# Apparent transfer length when the metal changes the sheet beneath it

## The structure and the question

Two identical metal contacts, each of length $d$ along the current and of width $W$, lie on a two-dimensional sheet of the same width. A channel of length $L$ separates them. The structure models a MoS₂ transistor whose channel is in the 2H phase and whose sheet beneath the metal has been converted to the 1T phase. The sheet resistance is $R_s$ in the channel and $R_k$ under the contacts. The specific contact resistivity $\rho_c$ is the voltage across the sheet–metal interface divided by the current per unit area that crosses it.

Both derivations rest on four premises.

1. The current is steady and the response is ohmic at a fixed gate voltage. The quantities $R_s$, $R_k$ and $\rho_c$ are positive, uniform in their regions and the same for every $L$.
2. Each metal contact is an equipotential, and the potential of the sheet does not vary across its width or thickness.
3. No current leaks to the gate or substrate, and none leaves through the far end of the sheet under a contact.
4. The phase boundary lies at the metal edge and adds no resistance of its own.

Consider the contact that collects the current $I$. Put $x=0$ at its channel edge, with $x$ increasing under the metal. Let $j(x)$ be the current per unit width in the sheet, so that $j(0)=j_0=I/W$. Define the **transfer length**

$$L_T=\sqrt{\rho_c/R_k},$$

and call a contact *long* in the limit $d/L_T\to\infty$.

Now plot the total resistance $R_{\rm tot}$ against $L$ and extrapolate it to zero at a spacing $L_0$. Define the **apparent transfer length** and the **naive resistivity** by

$$L_x=\tfrac12|L_0|,\qquad \rho_{\rm naive}=R_sL_x^2 .$$

The second definition copies the relation $\rho_c=R_kL_T^2$, with the two quantities that the plot supplies in place of $R_k$ and $L_T$.

> **Predict.** Suppose the conversion makes $R_k$ smaller than $R_s$. Will $L_x$ be longer or shorter than $L_T$? Write down your guess before going on.

## Route 1: follow the voltage and current

Let $V(x)$ be the potential of the sheet relative to the metal above it. Take a strip between $x$ and $x+dx$. Ohm's law along the sheet gives a voltage drop $R_k\,j\,dx$ across the strip. The strip also loses a current per unit width $(V/\rho_c)\,dx$ to the metal. Hence

$$\frac{dV}{dx}=-R_k\,j,\qquad \frac{dj}{dx}=-\frac{V}{\rho_c}. \tag{1}$$

> **Predict.** Eliminate $V$. Which sheet resistance sets the length over which the current changes?

Differentiate the second equation and insert the first:

$$\frac{d^2j}{dx^2}=\frac{R_k}{\rho_c}\,j=\frac{j}{L_T^2}. \tag{2}$$

The length is $L_T$, which contains $R_k$ and not $R_s$. The boundary conditions are $j(0)=j_0$ and, by premise 3, $j(d)=0$. The combination of $e^{x/L_T}$ and $e^{-x/L_T}$ that meets both is

$$j(x)=j_0\,\frac{\sinh[(d-x)/L_T]}{\sinh(d/L_T)}.$$

The potential follows from $V=-\rho_c\,dj/dx$ together with $\rho_c/L_T=R_kL_T$:

$$V(x)=j_0R_kL_T\,\frac{\cosh[(d-x)/L_T]}{\sinh(d/L_T)}.$$

The resistance of one contact multiplied by its width is therefore

$$r_c=\frac{V(0)}{j_0}=R_kL_T\coth\frac{d}{L_T}. \tag{3}$$

For a long contact the hyperbolic cotangent tends to 1 and $r_c=R_kL_T$. Equations (1) are unchanged when $V$ and $j$ both change sign, so the contact that injects the current has the same $r_c$.

> **Predict.** Add the channel. Which sheet resistance appears in the slope of $R_{\rm tot}$ against $L$, and which in its value at $L=0$?

The channel drops a voltage $R_sLj_0$, and by premise 4 the potential is continuous at both metal edges. Adding the three drops and dividing by $j_0$ gives, for long contacts,

$$WR_{\rm tot}=R_sL+2R_kL_T. \tag{4}$$

The slope contains $R_s$, while the value at $L=0$ contains $R_k$. The line reaches zero at the negative spacing $L_0=-2L_TR_k/R_s$. Thus

$$\boxed{\;|L_0|=2L_x=2L_T\frac{R_k}{R_s},\qquad \rho_{\rm naive}=R_sL_T^2\frac{R_k^2}{R_s^2}=\rho_c\frac{R_k}{R_s}\;} \tag{5}$$

Check your first guess against this. For $R_k<R_s$ the apparent transfer length is too short, and the naive resistivity is too small by the same factor. For $R_k=R_s$ the spacing has magnitude $2L_T$ and the naive resistivity equals $\rho_c$.

## Route 2: minimise the dissipated power

Start again from the premises, without the potential $V(x)$. Thomson's principle applies to steady flow through linear, positive resistances with a prescribed total current. It states that, among all distributions that conserve charge, the actual one dissipates the least power. That least power is $I^2R_{\rm tot}$.

Take the contact to extend over $0\le x<\infty$. A trial current $j(x)$ is any continuous, piecewise smooth function of finite dissipation with $j(0)=j_0$ and $j\to0$ as $x\to\infty$. Write $j'=dj/dx$. Charge conservation requires the current per unit area entering the metal to be $-j'$.

> **Predict.** Power is dissipated both along the sheet and across the interface. Write each contribution in terms of $j$.

Per unit area the sheet dissipates $R_kj^2$ and the interface dissipates $\rho_cj'^2$. The power per unit width of one contact is

$$p[j]=\int_0^\infty\left(R_k\,j^2+\rho_c\,j'^2\right)dx. \tag{6}$$

For the trial current $j=j_0e^{-x/\lambda}$, with an adjustable length $\lambda>0$, this gives

$$p=j_0^2\left(\frac{R_k\lambda}{2}+\frac{\rho_c}{2\lambda}\right).$$

A large $\lambda$ costs power in the sheet, and a small $\lambda$ costs power in the interface. The sum is least at $\lambda=\sqrt{\rho_c/R_k}$, where the two terms are equal and $p=j_0^2\sqrt{R_k\rho_c}$.

> **Predict.** Could a shape other than an exponential dissipate less? Try writing the integrand of (6) as a square plus a derivative.

Since $(j^2)'=2jj'$,

$$R_kj^2+\rho_cj'^2=\left(\sqrt{\rho_c}\,j'+\sqrt{R_k}\,j\right)^2-\sqrt{R_k\rho_c}\,(j^2)'.$$

The integral of the last term is fixed by the end values of $j$, so every trial current obeys

$$p[j]=j_0^2\sqrt{R_k\rho_c}+\int_0^\infty\left(\sqrt{\rho_c}\,j'+\sqrt{R_k}\,j\right)^2dx. \tag{7}$$

The remaining integral cannot be negative. It vanishes when $j'=-\sqrt{R_k/\rho_c}\,j$, that is, for $j=j_0e^{-x/L_T}$. No other shape dissipates less, and $L_T$ is the distance over which the actual sheet current falls by a factor $e$.

In the channel, charge conservation forces $j=j_0$, so the power per unit width there is $R_sLj_0^2$. The two contacts are minimised separately, because the same $j_0$ is prescribed at the edge of each. The least total power is

$$I^2R_{\rm tot}=Wj_0^2\left(R_sL+2\sqrt{R_k\rho_c}\right). \tag{8}$$

> **Predict.** What length of channel dissipates as much as one contact? How is that length related to $L_0$?

A channel of length $\ell$ matches one contact when $R_s\ell=\sqrt{R_k\rho_c}$. With $I=Wj_0$, equation (8) becomes $WR_{\rm tot}=R_s(L+2\ell)$, which extrapolates to zero at $L_0=-2\ell$. Therefore

$$L_x=\ell=\frac{\sqrt{R_k\rho_c}}{R_s}=L_T\frac{R_k}{R_s},\qquad R_sL_x^2=\rho_c\frac{R_k}{R_s}.$$

This is result (5) again. It also gives $L_x$ its meaning: $L_x$ is the length of *channel* whose resistance equals that of one contact, whereas $L_T$ is the decay length of the current *under the metal*.

## A model calculation

Assume $R_s$ = 10000 Ω per square for the 2H channel, $R_k$ = 400 Ω per square for the 1T region and $\rho_c$ = 100 Ω µm². These are assumed parameters, so the results below belong to the model and are not properties of MoS₂. For long contacts they give:

| Quantity | Value |
|---|---|
| Ratio $R_k/R_s$ | 0.0400 |
| Contact resistance times width, $r_c$ | 200 Ω µm |
| Transfer length $L_T$ | 500 nm |
| Extrapolated spacing $L_0$ | −40 nm |
| Apparent transfer length $L_x$ | 20 nm |
| Naive resistivity $\rho_{\rm naive}$ | 4 Ω µm² |

> **Predict.** Shorten both contacts to $d$ = 100 nm, which is 5.0 times $L_x$. Does $r_c$ stay near its long-contact value?

Using $R_s$ and $L_x$ in place of $R_k$ and $L_T$ in (3) would predict 200 Ω µm. But $d/L_T$ is 0.20, and (3) gives 1010 Ω µm, which is 5.07 times the long-contact value.

Equation (3) and the naive prediction $R_sL_x\coth(d/L_x)$ are compared in the plot as functions of the contact length $d$, with $R_s$, $R_k$ and $\rho_c$ held at their assumed values. Both tend to 200 Ω µm for long contacts. The naive curve stays near this value until $d$ shrinks to about $L_x$ = 20 nm, whereas the actual $r_c$ is already rising at $d$ near $L_T$ = 500 nm and grows as $\rho_c/d$ for much shorter contacts.

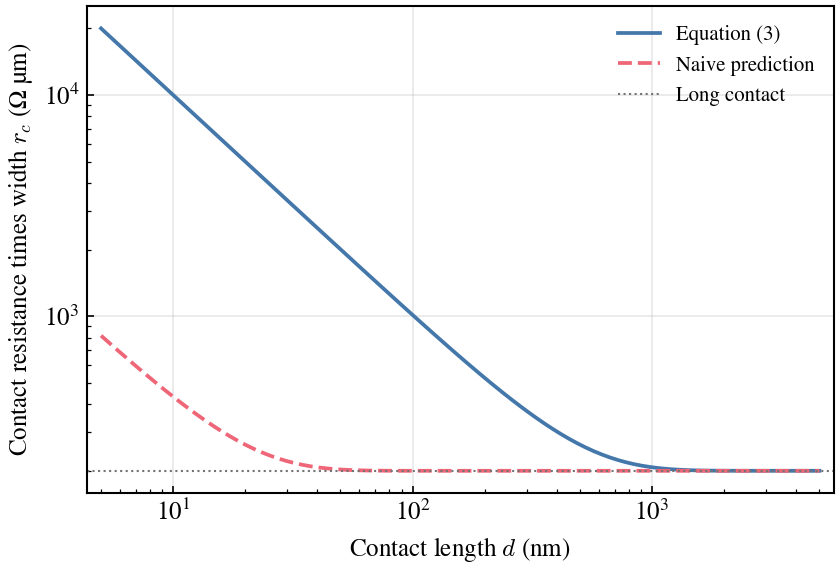

> **Predict.** Can the long-contact line by itself determine $\rho_c$?

It cannot. By (8), its slope fixes $R_s$ and its value at $L=0$ fixes the product $R_k\rho_c$. Multiplying $R_k$ by any positive factor and dividing $\rho_c$ by the same factor leaves the line unchanged.

A second set of contacts, with finite length $d$ and the same $R_k$ and $\rho_c$, separates the two. By (3), the ratio $q$ of their $r_c$ to the long-contact value is $\coth(d/L_T)$. With $L_x$ taken from the long contacts,

$$L_T=\frac{d}{\operatorname{artanh}(1/q)},\qquad R_k=R_s\frac{L_x}{L_T},\qquad \rho_c=R_sL_xL_T .$$

## What each route assumes

**Route 1** uses premises 1–4 in local form. It assigns a potential to each point of the sheet, imposes Ohm's law and current balance on each strip, and sets the current to zero at $x=d$. The contact length stays finite until the last step. For a finite contact, (3) therefore shows that $L_x$ in (5) is multiplied by $\coth(d/L_T)$ and $\rho_{\rm naive}$ by $\coth^2(d/L_T)$.

**Route 2** uses the same premises through charge conservation, the quadratic form of the dissipation and Thomson's principle. It takes the contact to be infinitely long from the start, with a current that vanishes far from the edge. It needs $R_k$ and $\rho_c$ to be positive, so that the square in (7) is real and the stationary current is a minimum. In return it proves that every trial current gives an upper bound, $r_c\le p[j]/j_0^2$.

**Both routes** describe one model: the Euler–Lagrange equation of (6) is $\rho_cj''=R_kj$, which is (2). Their agreement checks the derivations and leaves the shared premises untested.

> **Predict.** Drop premise 4 and give each 1T–2H boundary a resistance times width $r_b$. Does $R_k<R_s$ still imply $\rho_{\rm naive}<\rho_c$?

The whole current crosses each boundary. This adds a voltage $r_bj_0$ per contact in Route 1 and a power per unit width $r_bj_0^2$ per contact in Route 2. For long contacts either route then gives

$$L_x=\frac{R_kL_T+r_b}{R_s},\qquad \rho_{\rm naive}=\rho_c\,\frac{R_k}{R_s}\left(1+\frac{r_b}{R_kL_T}\right)^2 .$$

The naive resistivity exceeds $\rho_c$ once $r_b>\sqrt{\rho_c}\,\left(\sqrt{R_s}-\sqrt{R_k}\right)$, a threshold of 800 Ω µm in the model. Result (5) is the case $r_b=0$.